# Fitted elemental reference energies and the oxidation-state null vector

A defect formation energy needs chemical potentials, and chemical potentials need reference energies for the elements. One way to set these references is to shift the computed elemental energies until the computed formation enthalpies of a set of compounds match tabulated ones as well as possible. This tutorial shows that when every element keeps one oxidation state throughout the set, the fit leaves one combination of the shifts undetermined. It then follows that freedom into phase boundaries, defect energies and the carrier density of a doped nitride.

## 1. Premises and conventions

- Compound $c$ contains $A_{ci}$ atoms of element $i$ per formula unit and has computed energy $E_c$ per formula unit. The numbers $A_{ci}$ form the stoichiometry matrix $A$, with one row per compound and one column per element.
- The computed energy per atom of element $i$ in its reference phase is $\mu_i^0$. The corrected reference is $\mu_i^{\rm ref}=\mu_i^0+s_i$, with the shifts $s_i$ to be fitted.
- Formation enthalpies are negative for compounds that are stable against their elements. The pressure–volume term and the temperature dependence of the solids' energies are left out.
- Element $i$ has a single oxidation number $z_i\neq0$ in all compounds of the fit, and each formula unit is neutral. For the III-V set, $z=+3$ for Al, Ga, In and $z=-3$ for N, P, As.
- A defect in charge state $q$ has lost $q$ electrons relative to its neutral state. The Fermi level $E_F$ is measured from the valence-band edge $E_V$, so the electron chemical potential is $\mu_e=E_V+E_F$.

## 2. The least-squares equations

With the corrected references, the formation enthalpy of compound $c$ is

$$\Delta H_c(s)=E_c-\sum_i A_{ci}(\mu_i^0+s_i)=\Delta H_c(0)-\sum_i A_{ci}s_i .$$

Define the residual $r_c=\Delta H_c(0)-\Delta H_c^{\rm tab}$, computed minus tabulated. The mismatch that remains after the shifts is then

$$\Delta H_c(s)-\Delta H_c^{\rm tab}=r_c-(As)_c .$$

The fit minimises $\Phi(s)=|r-As|^2$. Setting its gradient $-2A^T(r-As)$ to zero gives the normal equations

$$A^TA\,s=A^Tr .$$

They have a solution, because the column space of $A$ contains a point closest to $r$. Any solution is a minimum: for an arbitrary change $t$,

$$\Phi(s+t)=\Phi(s)-2t^TA^T(r-As)+|At|^2=\Phi(s)+|At|^2 ,$$

since the middle term vanishes by the normal equations. Two minimising solutions therefore differ by a vector $t$ with $At=0$, and adding any such vector to a solution gives another one.

## 3. The null vector

Neutrality of each formula unit reads $\sum_iA_{ci}z_i=0$ for every $c$, or

$$Az=0 .$$

So $s+\lambda z$ fits as well as $s$ for any energy $\lambda$.

Is this the whole freedom? Suppose that all compounds in the fit are binary. Draw a link between two elements when the set contains a compound of them, and suppose that the links connect all elements. Let $At=0$. For a compound with $a$ atoms of $M$ and $b$ atoms of $X$,

$$a\,t_M+b\,t_X=0,\qquad a\,z_M+b\,z_X=0 .$$

Both equations fix the same ratio, so $t_M/z_M=t_X/z_X$. Following the links carries this common value, called $\lambda$, to every element, and $t=\lambda z$. The complete solution is

$$s=s^{(0)}+\lambda z ,$$

with $s^{(0)}$ any one solution. If the links fall into several separate groups, the same argument gives one free constant per group.

**The nine III-V compounds.** Let $r_{MX}$ be the residual of the 1:1 compound $MX$, with $M$ = Al, Ga, In and $X$ = N, P, As. The normal equation for metal $M$ sums over its three compounds:

$$3s_M+\sum_X s_X=\sum_X r_{MX}.$$

Division by 3 gives $s_M=\bar r_M-\bar s_{\rm an}$, where $\bar r_M$ is the mean residual of that metal's compounds and $\bar s_{\rm an}$ the mean anion shift. Likewise $s_X=\bar r_X-\bar s_{\rm met}$. Averaging either relation gives $\bar s_{\rm met}+\bar s_{\rm an}=\bar r$, the mean of all nine residuals. The sum of the two means is fixed and their difference is free, which is the null vector at work. Splitting the sum equally gives

$$s_M^{(0)}=\bar r_M-\tfrac12\bar r,\qquad s_X^{(0)}=\bar r_X-\tfrac12\bar r .$$

This choice has $z\cdot s^{(0)}=9(\bar s_{\rm met}-\bar s_{\rm an})=0$. Hence $|s^{(0)}+\lambda z|^2=|s^{(0)}|^2+\lambda^2|z|^2$, and $s^{(0)}$ is the solution of smallest length. A pseudoinverse returns this solution; the smallness of the vector is a selection rule and adds no enthalpy data.

## 4. Fixing the constant with an anchor

To determine $\lambda$, add one condition $b\cdot s=r_b$ with $b\cdot z\neq0$. The extended fit minimises

$$|r-As|^2+(r_b-b\cdot s)^2 .$$

The first term has its minimum along the whole line $s^{(0)}+\lambda z$. On that line the second term can be made zero by

$$\lambda=\frac{r_b-b\cdot s^{(0)}}{b\cdot z}.$$

Both terms are then at their lowest possible values, so this is the minimum of the sum. The nine original compounds have no influence on $\lambda$ beyond the value of $b\cdot s^{(0)}$, and an error $\delta$ in $r_b$ enters $\lambda$ as $\delta/(b\cdot z)$.

A simple anchor keeps the computed nitrogen reference: $s_{\rm N}=0$. Here $r_b=0$, $b\cdot s^{(0)}=s_{\rm N}^{(0)}$ and $b\cdot z=-3$, so $\lambda=s_{\rm N}^{(0)}/3$.

## 5. What happens to the phase boundaries

A host $h$ in equilibrium with its reservoirs obeys

$$\sum_iA_{hi}\mu_i=E_h,\qquad \sum_iA_{ci}\mu_i\le E_c,\qquad \mu_i\le\mu_i^{\rm ref}.$$

The three relations express host equilibrium, absence of competing compounds and absence of elemental precipitates.

The boundary between host and compound $c$ is the set where the first two relations hold as equalities. It contains computed compound energies and no elemental reference, so it does not move when $\lambda$ changes. Moreover, because $Az=0$, a displacement of $\mu$ along $z$ stays within each of these planes.

The elemental limits do move, from $\mu_i^{\rm ref}$ to $\mu_i^{\rm ref}+\lambda z_i$. If $\mu$ satisfied all relations before, $\mu+\lambda z$ satisfies them afterwards. The allowed region is therefore carried along by $\lambda z$ as a rigid body.

Process conditions are specified here by $\Delta\mu_i=\mu_i-\mu_i^{\rm ref}$; gallium-rich means $\Delta\mu_{\rm Ga}=0$. In these coordinates, the relations for the compounds become

$$\sum_iA_{hi}\Delta\mu_i=\Delta H_h,\qquad\sum_iA_{ci}\Delta\mu_i\le\Delta H_c ,$$

where $\Delta H$ is evaluated with the corrected references. Since $Az=0$, these enthalpies do not depend on $\lambda$, and the diagram in $\Delta\mu$ stays as it was. At given $\Delta\mu$, however, the chemical potentials themselves change:

$$\mu_i\to\mu_i+\lambda z_i .$$

A competing phase outside the single-valence rule behaves differently. For a model phase $MX_2$ with the same $z_i$, the sum over the formula unit is $3-6=-3$, and its formation enthalpy changes by $+3\lambda$.

## 6. What happens to defect energies

Let a defect be made by adding $n_i$ atoms of element $i$, with $n_i<0$ for removal. With $E_D$ the energy of the defective cell, including its finite-size correction, and $E_{\rm host}$ that of the perfect cell,

$$E_f=E_D-E_{\rm host}-\sum_in_i\mu_i+q\,(E_V+E_F).$$

At fixed $\Delta\mu$ and fixed $E_F$, the replacement $\mu\to\mu+\lambda z$ changes this by

$$\delta E_f=-\lambda\sum_in_iz_i .$$

Call a defect **ionic** if its charge is the sum of the oxidation numbers of the atoms added, $q=\sum_in_iz_i$. The nitrogen vacancy $V_{\rm N}^{3+}$ is ionic, since $(-1)(-3)=+3$, and so is the gallium vacancy $V_{\rm Ga}^{3-}$. For ionic defects

$$\delta E_f=-q\lambda,\qquad E_f(E_F;\lambda)=E_f(E_F-\lambda;0).$$

**The shift $\lambda z$ acts on the formation energies of all ionic defects as a move of the Fermi level by $-\lambda$.**

The reason becomes visible when the charge is distributed over the atoms. For an ionic defect

$$E_f=E_D-E_{\rm host}-\sum_in_i\,(\mu_i-z_i\mu_e).$$

The bracket is the chemical potential of the ion, that is, of the atom after giving up $z_i$ electrons. It stays the same when $\mu_i$ rises by $\lambda z_i$ and $\mu_e$ rises by $\lambda$. Enthalpies of neutral, single-valence compounds fix sums of ionic potentials and leave the price of an electron open.

Two consequences need care:

1. **Other charge states.** If $q\neq\sum_in_iz_i$, the energy still changes by $-\lambda\sum_in_iz_i$, which is no longer $-q\lambda$. The neutral nitrogen vacancy changes by $-3\lambda$, although a move of the Fermi level would leave it alone.
2. **Transition levels.** The level between charge states $q_1$ and $q_2$ of one defect is
$$\varepsilon(q_1/q_2)=\frac{E_f(q_1)-E_f(q_2)}{q_2-q_1}\quad\text{with } E_F=0 .$$
Both states have the same $n_i$, the changes cancel, and the level does not depend on $\lambda$.

## 7. Does the shift matter after charge neutrality?

Take ionic defects $d$ in dilute equilibrium, with site density $N_d$ and concentration

$$c_d(E_F)=N_d\,e^{-E_{f,d}(E_F)/k_BT}$$

evaluated at $\lambda=0$. For another $\lambda$ the concentration is $c_d(E_F-\lambda)$. Add a fixed density $N_D$ of ionised donors, holes $p$ and electrons $n$. Neutrality requires

$$Q(E_F;\lambda)=N_D+p(E_F)-n(E_F)+\sum_dq_d\,c_d(E_F-\lambda)=0 .$$

Each $q_dc_d$ with $q_d\neq0$ falls with rising $E_F$, because its slope is $-q_d^2c_d/k_BT$. The difference $p-n$ falls as well. So $Q$ decreases strictly and has at most one zero.

Let $E_0$ be the solution for $\lambda=0$, and let $\lambda>0$.

- At $E_F=E_0$ the defect sum is taken at $E_0-\lambda$, where it is larger than before. Hence $Q>0$.
- At $E_F=E_0+\lambda$ the defect sum has its old value, but $p-n$ is smaller. Hence $Q<0$.

The new Fermi level therefore lies between $E_0$ and $E_0+\lambda$. If free carriers are absent from the balance, it lies at $E_0+\lambda$, and every defect concentration returns to its old value. With free carriers the compensation is incomplete: the band edges hold a scale for $E_F$ that does not follow $\lambda$, and the predicted concentrations depend on the anchor.

## 8. Numerical illustration: vacancies in a donor-doped nitride

All energies and densities below are assumed parameters of a model with the stoichiometry of the III-V compounds. The results belong to this model. The assumed residuals $r_{MX}$, in eV per formula unit, are:

| | N | P | As |
|---|---|---|---|
| Al | 0.62 | 0.42 | 0.36 |
| Ga | 0.50 | 0.30 | 0.28 |
| In | 0.43 | 0.26 | 0.20 |

**Step 1: the shifts.** The mean residual is $\bar r=$ 0.374 eV. The formulas of Section 3 give the smallest-length solution. The nitrogen anchor then gives $\lambda=s_{\rm N}^{(0)}/3=$ 0.110 eV, which adds $3\lambda$ to each metal and subtracts it from each anion.

| Element | Smallest length (eV) | Nitrogen anchor (eV) |
|---|---|---|
| Al | 0.279 | 0.609 |
| Ga | 0.173 | 0.502 |
| In | 0.109 | 0.439 |
| N | 0.329 | 0 |
| P | 0.139 | -0.190 |
| As | 0.093 | -0.237 |

Either column reduces the root-mean-square mismatch from 0.395 eV to 0.00969 eV. The enthalpies cannot tell the columns apart.

**Step 2: the defect model.** Consider gallium-rich GaN at 1300 K with an assumed band gap of 3.0 eV, effective densities of states of 2 × 10¹⁹ cm$^{-3}$ for each band, and 4 × 10²² cm$^{-3}$ sites on each sublattice. The assumed density of ionised donors is 10¹⁸ cm$^{-3}$. Carriers follow Boltzmann statistics. The defects are $V_{\rm Ga}^{3-}$ and $V_{\rm N}^{3+}$, with assumed formation energies at $E_F=0$ and $\lambda=0$ of 9.2 eV and 0.5 eV. Thus

$$E_f(V_{\rm Ga}^{3-})=E_{\rm Ga}+3\lambda-3E_F,\qquad E_f(V_{\rm N}^{3+})=E_{\rm N}-3\lambda+3E_F ,$$

where $E_{\rm Ga}$ and $E_{\rm N}$ are the two assumed values. The sum of the two formation energies contains neither $\lambda$ nor $E_F$, as it must for a neutral pair.

**Step 3: neutrality.** Solving $Q=0$ for both choices of references gives:

| | Smallest length | Nitrogen anchor |
|---|---|---|
| $E_F$ (eV) | 2.599 | 2.653 |
| Electrons (cm$^{-3}$) | 5.59 × 10¹⁷ | 9.02 × 10¹⁷ |
| $V_{\rm Ga}^{3-}$ (cm$^{-3}$) | 1.47 × 10¹⁷ | 3.26 × 10¹⁶ |

The Fermi level rises by $\delta=$ 0.054 eV, which lies between zero and $\lambda$ as Section 7 requires. The formation energy of the gallium vacancy rises by $3(\lambda-\delta)$, so its concentration falls by the factor

$$e^{3(\lambda-\delta)/k_BT}=$$ 4.51.

The electron density changes from 55.9 % to 90.2 % of the donor density. Two reference sets with the same enthalpy fit thus predict different compensation in the same doped layer. A set of fitted references is fully specified for defect work when the anchor that fixes $\lambda$ is stated with it.

How strongly does the predicted compensation depend on the choice of $\lambda$? The plot shows the shares of the donor charge balanced by electrons and by gallium vacancies in the gallium-rich model at 1300 K, with the donor density fixed at 10¹⁸ cm$^{-3}$. As $\lambda$ rises, the electrons take over from the vacancies: the smallest-length solution lies close to the crossing, while at the nitrogen anchor the electrons balance most of the donor charge.

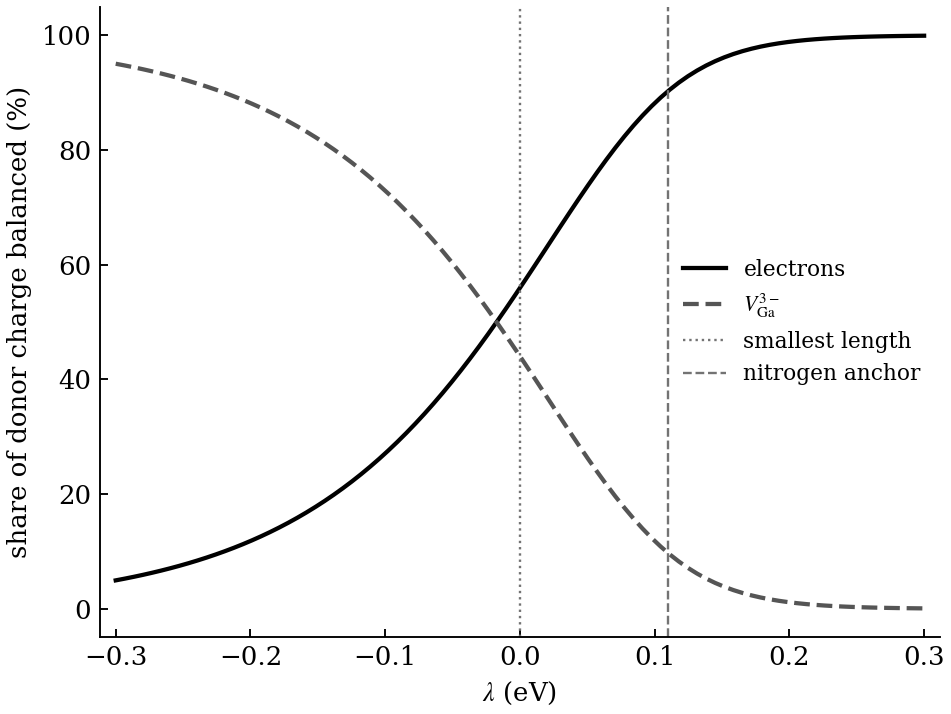

